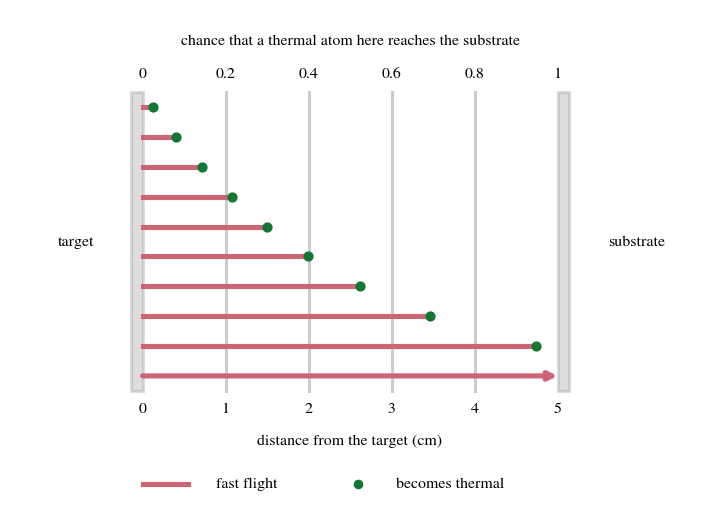

**Transmission of sputtered atoms through a gas.** A sputtered atom crosses the gap in two stages: a fast flight, until collisions have slowed it to thermal energy, and then diffusion, until it meets a surface. In the Keller–Simmons model, the fraction of emitted atoms that reaches the substrate depends only on the ratio of the gap $d$ to the thermalisation length $\lambda$. This is the mean depth, along the normal, at which atoms would become thermal in an unbounded gas; it is not the mean free path.

The drawing shows the model for $d = 5$ cm and $\lambda = 2.5$ cm. Each row represents one tenth of the emitted atoms, placed at a typical depth for that tenth under an exponential depth law. The diffusive paths that start at the green dots are not drawn.

**Reading the transmitted fraction.** The upper scale is linear because a thermal atom diffusing without drift between two absorbing planes reaches the substrate with probability $x/d$, where $x$ is its starting distance from the target. A dot therefore contributes its upper-scale reading to the expected number of arrivals, and the arrow contributes 1. The ten contributions add up to about 4.3, so some 43% of the atoms are deposited.

In every row the contribution equals the length of the red line divided by the gap. The transmitted fraction $T$ is thus the mean red length over $d$, which for exponential thermalisation gives

$$T=\frac{\lambda}{d}\left(1-e^{-d/\lambda}\right).$$

The diffusion coefficient is absent: if uniform, it sets how long the thermal atoms wander, but not how they divide between the planes.

**Moving the substrate.** The same rows serve for a shorter gap at unchanged pressure. Suppose the substrate is brought to 2.5 cm. A vertical line drawn there, midway between the marks at 2 and 3 cm, cuts several red lines; each of these now represents a fast arrival and counts as 1. The dots left of the line keep their depths, but their chances become $x/(2.5\ \text{cm})$. Their depths sum to about 5.8 cm, equivalent to $5.8/2.5 \approx 2.3$ arrivals. Adding the number of cut lines gives a transmitted fraction of about 0.63, in agreement with $1-e^{-1}=0.632$.

Ten rows give this total more accurately than they give its division into fast and diffusive parts. An atom that becomes thermal just before the substrate is almost certain to be deposited, so moving it across the boundary between the two classes hardly alters the sum.

**Scaling with pressure.** At fixed gas temperature, and for the same species and emission energies, $\lambda=C/p$, where $p$ is the pressure and $C$ a constant. Transmission is then a function of $pd/C$. With the illustrative value $C=10$ Pa cm, the drawing corresponds to 4 Pa. It applies equally to a 10 cm gap at 2 Pa, once the numbers on the lower scale are doubled; the upper scale stays as it is.

Doubling the pressure in the original 5 cm gap halves all thermalisation depths. The transmission nevertheless falls by less than half, to

$$T=\frac{1-e^{-4}}{4}=0.245.$$

The reason lies in the bottom row. At 4 Pa the substrate cuts that flight short, and any further range it might have had adds nothing to deposition. At 8 Pa more of the available range lies inside the gap. Once nearly all atoms thermalise before the substrate, this reserve is exhausted and $T\approx C/(pd)$: a further doubling of pressure then does halve the transmission. The fast contribution, $e^{-pd/C}$, disappears much sooner than the total.

**Conditions of use.** The formula assumes wide parallel electrodes, uniform diffusion without gas flow, and surfaces that retain every arriving atom. For a different distribution of thermalisation depths, the mean-red-length rule survives, but the exponential expression must be replaced.